\section*{Trap-limited drift mobility and Hall mobility}

A film contains free electrons of mobility $\mu_0$ and traps that hold electrons at rest. Two mobilities can be assigned to it. The drift mobility $\mu_{\mathrm{drift}}$ is the mean late-time speed of a small group of added electrons, divided by the electric field. The Hall mobility is $\mu_{\mathrm{Hall}}=|R_H|\sigma$, with Hall coefficient $R_H$ and conductivity $\sigma$. This guide derives both. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{Premises and conventions}

The elementary charge is $q>0$, mobilities are positive, and SI equations are used.

\begin{enumerate}
\item Free electrons occupy one isotropic parabolic band with edge $E_c$ and mass $m$. Their energy $\varepsilon$ is measured from $E_c$.
\item There are $N_t$ traps per volume, all at the energy $E_c-E_t$ with $E_t>0$. Each is empty or holds one electron, in any of $g$ states of equal energy. A single orbital that accepts either spin has $g=2$. Trapped electrons carry no current.
\item Before the fields act, the film is in equilibrium at temperature $T$ with Fermi level $E_F$. The band is non-degenerate, $E_c-E_F\gg kT$, and few traps are filled.
\item Free electrons relax with a time $\tau(\varepsilon)$. Capture is so rare during a scattering time that its contribution to momentum loss is left out.
\item The electric field enters to first order, and so does the magnetic field.
\end{enumerate}

\subsection*{Step 1: count the free electrons}

With both spins included, the density of band states is
\begin{equation}
D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.
\end{equation}
In a non-degenerate band the occupation is $e^{(E_F-E_c-\varepsilon)/kT}$. Since $\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon=\tfrac{\sqrt\pi}{2}(kT)^{3/2}$, the free density is
\begin{equation}
n=N_c\,e^{(E_F-E_c)/kT},\qquad N_c=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.
\label{eq:n}
\end{equation}
The factor 2 in $N_c$ is the spin factor of the band.

\subsection*{Step 2: count the trapped electrons}

\textbf{Predict.} The spin factor of the band sits in $N_c$. Where will the number of trap states $g$ appear?

Give the empty trap the statistical weight 1. Each of the $g$ occupied states has the weight $y=e^{(E_F-E_c+E_t)/kT}$. The probability that the trap is occupied is therefore $gy/(1+gy)$. Equation \eqref{eq:n} turns $y$ into $(n/N_c)e^{E_t/kT}$, so
\begin{equation}
n_t=N_t\frac{n}{n+n_1},\qquad n_1=\frac{N_c}{g}\,e^{-E_t/kT}.
\label{eq:nt}
\end{equation}
Few filled traps means $n\ll n_1$. In this limit the trapped density is proportional to the free density:
\begin{equation}
n_t=\theta n,\qquad \theta=\frac{N_t}{n_1}=g\,\frac{N_t}{N_c}\,e^{E_t/kT}.
\label{eq:theta}
\end{equation}
So $g$ multiplies $N_t$. The product $gN_t$ counts trap states, just as $N_c$ counts thermally accessible band states with their spin.

The error of this limit can be bounded. Equation \eqref{eq:nt} gives $n_t/n=\theta/(1+n/n_1)$ and also $n/n_1=n_t/(N_t-n_t)$. If the total density is $N=n+n_t<N_t$, then $n_t\le N$ and
\begin{equation}
\frac{n}{n_1}\le\frac{N}{N_t-N}.
\label{eq:bound}
\end{equation}

\subsection*{Step 3: follow one added electron}

An added electron alternates between free flight and rest. Let $c$ be its capture rate while free and $e$ its release rate while trapped. Both rates are constant, because few traps are filled, the band is nearly empty and the temperature is fixed. In equilibrium, captures and releases balance:
\begin{equation}
c\,n=e\,n_t\quad\Rightarrow\quad \frac{c}{e}=\theta.
\end{equation}
Let $p(t)$ be the probability that the electron is free, with $p(0)=1$. It obeys
\begin{equation}
\frac{dp}{dt}=-c\,p+e\,(1-p),\qquad
p(t)=\frac{e+c\,e^{-(c+e)t}}{c+e},
\end{equation}
where the $e$ that carries an exponent is the base of natural logarithms. Substitution confirms the solution and its initial value.

\textbf{Predict.} The free electron drifts at speed $\mu_0F$ in a field of magnitude $F$. What is its mean displacement at time $t$, and what is its speed at late times?

Averaged over thermal motion, the electron moves at $\mu_0F$ with probability $p$ and rests otherwise. Integration gives the displacement along the electric force:
\begin{equation}
\langle X(t)\rangle=\mu_0F\left[\frac{e\,t}{c+e}+\frac{c}{(c+e)^2}\left(1-e^{-(c+e)t}\right)\right].
\end{equation}
For $t\gg1/(c+e)$ the speed is $\mu_0F\,e/(c+e)$. Division by $F$ and use of $c/e=\theta$ yield
\begin{equation}
\boxed{\mu_{\mathrm{drift}}=\frac{\mu_0}{1+\theta}
=\frac{\mu_0}{1+g\,(N_t/N_c)\,e^{E_t/kT}}}
\label{eq:drift}
\end{equation}
The denominator is the ratio of all electrons to free ones. For $t\ll1/(c+e)$, in contrast, $p$ is still close to 1 and the speed is close to $\mu_0F$. The drift mobility thus requires a time long enough for the two populations to exchange electrons.

\subsection*{Step 4: connect the result to a transistor channel}

In a channel, the electrostatic potential changes with the depth $z$ below the gate dielectric.

\textbf{Predict.} Does the potential change $\theta$?

It shifts the band edge and the trap level together, so $E_t$ stays the same. If the trap density is uniform and premise 3 holds at every depth, then $n_t(z)=\theta n(z)$ with one value of $\theta$. For a uniform $\mu_0$, the sheet conductance $G_s$ and the magnitude $Q_s$ of the mobile-plus-trapped electron charge per area satisfy
\begin{equation}
\frac{G_s}{Q_s}=\frac{q\mu_0\int n\,dz}{q\int(n+n_t)\,dz}=\frac{\mu_0}{1+\theta}.
\end{equation}
A mobility obtained from conductance per total electron charge is therefore the drift mobility of Eq.~\eqref{eq:drift}. The trapped electrons enter the charge but not the conductance.

\subsection*{Step 5: add a magnetic field}

Let $f_0$ be the equilibrium distribution of free electrons and $f_1$ its change in the fields. The steady Boltzmann equation for a uniform film is
\begin{equation}
-q(\mathbf F+\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf p}(f_0+f_1)=-\frac{f_1}{\tau}.
\label{eq:boltz}
\end{equation}
The gradient of $f_0$ is $\mathbf v f_0'$, with $f_0'=df_0/d\varepsilon=-f_0/kT$. It is perpendicular to $\mathbf v\times\mathbf B$, so the magnetic force acts through $f_1$. Try
\begin{equation}
f_1=f_0'\,\mathbf v\cdot\mathbf G(\varepsilon).
\end{equation}
Derivatives of $f_0'$ and $\mathbf G$ with respect to energy again point along $\mathbf v$ and drop out of the magnetic term. The remaining derivative is $\nabla_{\mathbf p}(\mathbf v\cdot\mathbf G)=\mathbf G/m$ at fixed $\mathbf G$. With $(\mathbf v\times\mathbf B)\cdot\mathbf G=\mathbf v\cdot(\mathbf B\times\mathbf G)$, and with the term of second order in $\mathbf F$ omitted, Eq.~\eqref{eq:boltz} becomes
\begin{equation}
\mathbf G=q\tau\mathbf F+\frac{q\tau}{m}\mathbf B\times\mathbf G.
\end{equation}

\textbf{Predict.} Solve this to first order in $\mathbf B$. Which power of $\tau$ accompanies the magnetic field?

Insert the zeroth-order solution $q\tau\mathbf F$ on the right:
\begin{equation}
\mathbf G=q\tau\mathbf F+\frac{q^2\tau^2}{m}\mathbf B\times\mathbf F.
\label{eq:G}
\end{equation}
The magnetic term contains $\tau^2$, because an electron must first gain drift momentum and then have it turned.

Now calculate the current density. The angular average of $\mathbf v(\mathbf v\cdot\mathbf G)$ is $v^2\mathbf G/3$, and $v^2=2\varepsilon/m$. Hence
\begin{equation}
\mathbf J=-q\,\frac{2}{h^3}\int\mathbf v f_1\,d^3p
=\frac{2qn}{3mkT}\,\langle\varepsilon\,\mathbf G\rangle_0,
\end{equation}
where $\langle\cdot\rangle_0$ is the average over $f_0$. Since $\langle\varepsilon\rangle_0=\tfrac32kT$, define the energy-weighted average
\begin{equation}
\langle A\rangle=\frac{\langle\varepsilon A\rangle_0}{\langle\varepsilon\rangle_0}
=\frac{1}{\Gamma(5/2)}\int_0^\infty x^{3/2}e^{-x}A\,dx,\qquad x=\frac{\varepsilon}{kT}.
\label{eq:avg}
\end{equation}
Then $\mathbf J=(qn/m)\langle\mathbf G\rangle$, and Eq.~\eqref{eq:G} gives
\begin{equation}
\mathbf J=\frac{q^2n}{m}\langle\tau\rangle\mathbf F+\frac{q^3n}{m^2}\langle\tau^2\rangle\,\mathbf B\times\mathbf F.
\label{eq:J}
\end{equation}
The first term identifies $\sigma=qn\mu_0$ with $\mu_0=q\langle\tau\rangle/m$.

\subsection*{Step 6: obtain the Hall mobility}

Let $\mathbf B$ point along $z$ and drive the current along $x$. No current is drawn along $y$, so $J_y=0$. The $y$ component of Eq.~\eqref{eq:J} then requires
\begin{equation}
F_y=-r_H\mu_0BF_x,\qquad r_H=\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}.
\end{equation}
To first order in $B$, $J_x=\sigma F_x$. With the convention $R_H=F_y/(J_xB)$,
\begin{equation}
R_H=-\frac{r_H}{qn}.
\end{equation}

\textbf{Predict.} Traps reduce $n$ at fixed total density. What happens to $|R_H|\sigma$?

The Hall coefficient contains $1/n$ and the conductivity contains $n$. The free density cancels:
\begin{equation}
\boxed{\mu_{\mathrm{Hall}}=|R_H|\sigma=r_H\mu_0}
\label{eq:hall}
\end{equation}
Trapping changes both measured quantities but not their product. Division by Eq.~\eqref{eq:drift} gives the discrepancy
\begin{equation}
\frac{\mu_{\mathrm{Hall}}}{\mu_{\mathrm{drift}}}=r_H(1+\theta).
\label{eq:ratio}
\end{equation}
The variance $\langle\tau^2\rangle-\langle\tau\rangle^2$ cannot be negative, so $r_H\ge1$. With $\theta>0$, the Hall mobility exceeds the drift mobility.

\subsection*{Step 7: predict the temperature dependence}

Choose a scattering law $\tau\propto T^{-1}\varepsilon^{-1/2}$. In terms of $x=\varepsilon/kT$ it reads $\tau=\tau_1x^{-1/2}$ with $\tau_1\propto T^{-3/2}$. Equation \eqref{eq:avg} gives $\langle\tau\rangle=\tau_1/\Gamma(5/2)$ and $\langle\tau^2\rangle=\tau_1^2\,\Gamma(3/2)/\Gamma(5/2)$. Therefore
\begin{equation}
\mu_0\propto T^{-3/2},\qquad r_H=\Gamma(3/2)\,\Gamma(5/2)=\frac{3\pi}{8}.
\label{eq:rh}
\end{equation}

\textbf{Predict.} The Hall mobility falls on heating. Must the drift mobility fall too?

Define its local activation energy as $E_a=-d\ln\mu_{\mathrm{drift}}/d\beta$ with $\beta=1/kT$. Here $\mu_0\propto\beta^{3/2}$ and, for a temperature-independent mass, $\theta\propto\beta^{3/2}e^{\beta E_t}$. Differentiation gives
\begin{equation}
E_a=-\frac{3kT}{2}+\frac{\theta}{1+\theta}\left(E_t+\frac{3kT}{2}\right)
=\frac{\theta E_t-\tfrac32kT}{1+\theta}.
\label{eq:ea}
\end{equation}
The drift mobility rises on heating wherever $\theta E_t>\tfrac32kT$. For $\theta\to\infty$ at fixed $T$, $E_a$ tends to $E_t$: the powers of temperature in $\mu_0$ and $N_c$ cancel.

The mobility ratio also yields the trap depth. Equation \eqref{eq:ratio} gives $\theta=\mu_{\mathrm{Hall}}/(r_H\mu_{\mathrm{drift}})-1$, and $\theta T^{3/2}$ is proportional to $e^{E_t/kT}$. For two temperatures $T_a$ and $T_b$,
\begin{equation}
E_t=\frac{k}{1/T_a-1/T_b}\,
\ln\frac{\theta(T_a)\,T_a^{3/2}}{\theta(T_b)\,T_b^{3/2}}.
\label{eq:extract}
\end{equation}
Neither $N_t$ nor $g$ is needed.

\subsection*{Numerical illustration: a model of a sputtered ZnO channel}

Consider a channel between 150 K and 400 K. The band mass is $m=0.24\,m_e$, a compiled low-temperature value for wurtzite ZnO (Karazhanov 2005), and the model keeps it constant. All other material parameters are assumed:
\begin{itemize}
\item trap density $N_t=10^{18}\ \mathrm{cm^{-3}}$, depth $E_t=0.1$ eV and $g=2$;
\item total electron density $N=0.01\,N_t$, free plus trapped;
\item free mobility $\mu_0=20\ \mathrm{cm^2/(V\,s)}$ at 300 K, with the scattering law of Step 7.
\end{itemize}
The results belong to this model film.

First check the premises. The ratio $N/N_c$ is largest at the lowest temperature, where it is 0.0096. Since $n<N$, the band is non-degenerate throughout. Equation \eqref{eq:bound} limits $n/n_1$ to 0.010, so few traps are filled.

\textbf{Predict.} At which end of the temperature range is the discrepancy larger?

Both $1/N_c$ and $e^{E_t/kT}$ grow on cooling, so it is larger at the cold end. Equations \eqref{eq:theta}, \eqref{eq:drift}, \eqref{eq:hall} and \eqref{eq:rh} give the following values, with mobilities in $\mathrm{cm^2/(V\,s)}$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $N_t/N_c$ & $\theta$ & $\mu_{\mathrm{Hall}}$ & $\mu_{\mathrm{drift}}$ & $\mu_{\mathrm{Hall}}/\mu_{\mathrm{drift}}$\\
\hline
150 & 0.959 & 4390 & 66.6 & 0.0129 & 5170\\
300 & 0.339 & 32.4 & 23.6 & 0.598 & 39.4\\
400 & 0.220 & 8.01 & 15.3 & 1.44 & 10.6\\
\hline
\end{tabular}
\end{center}

On heating, the Hall mobility falls while the drift mobility rises. The condition $\theta E_t>\tfrac32kT$ holds at 400 K. It then holds at every lower temperature in the range, because cooling raises its left side and lowers its right side. Equation \eqref{eq:ea} gives $E_a=0.100$ eV at 150 K and 0.0832 eV at 400 K.

The plot below shows both mobilities of the model film against temperature, with $N_t=10^{18}\ \mathrm{cm^{-3}}$, $E_t=0.1$ eV, $g=2$ and $\mu_0=20\ \mathrm{cm^2/(V\,s)}$ at 300 K held fixed. On the logarithmic scale, the vertical gap between the curves represents the ratio $\mu_{\mathrm{Hall}}/\mu_{\mathrm{drift}}$. It narrows on heating, mainly because the drift mobility climbs steeply while the Hall mobility falls only gently.

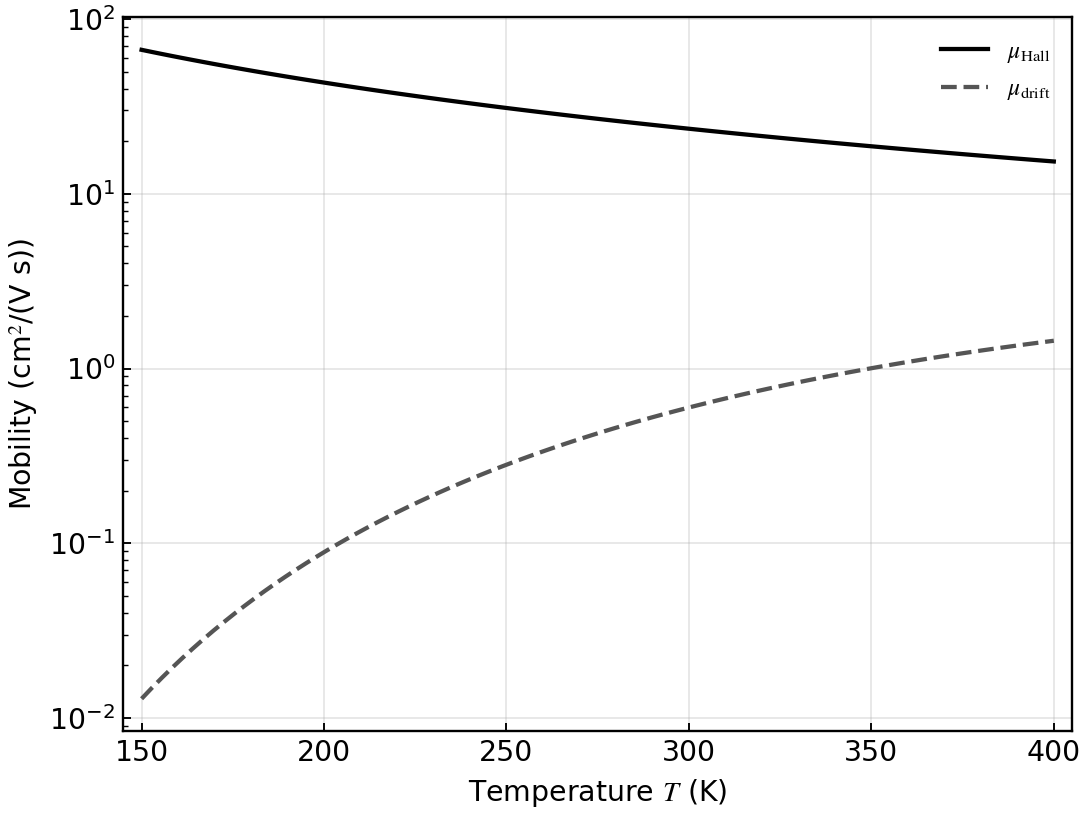

The two dilute limits can be tested by solving $n+n_t=N$ with Fermi--Dirac statistics for the band and the full trap occupation. The resulting $\mu_0n/N$ exceeds the tabulated drift mobility by 1.0 percent at 150 K and by 0.79 percent at 400 K. Finally, Eq.~\eqref{eq:extract}, applied to the first and last rows of the table, returns a trap depth of 0.100 eV, the value put into the model.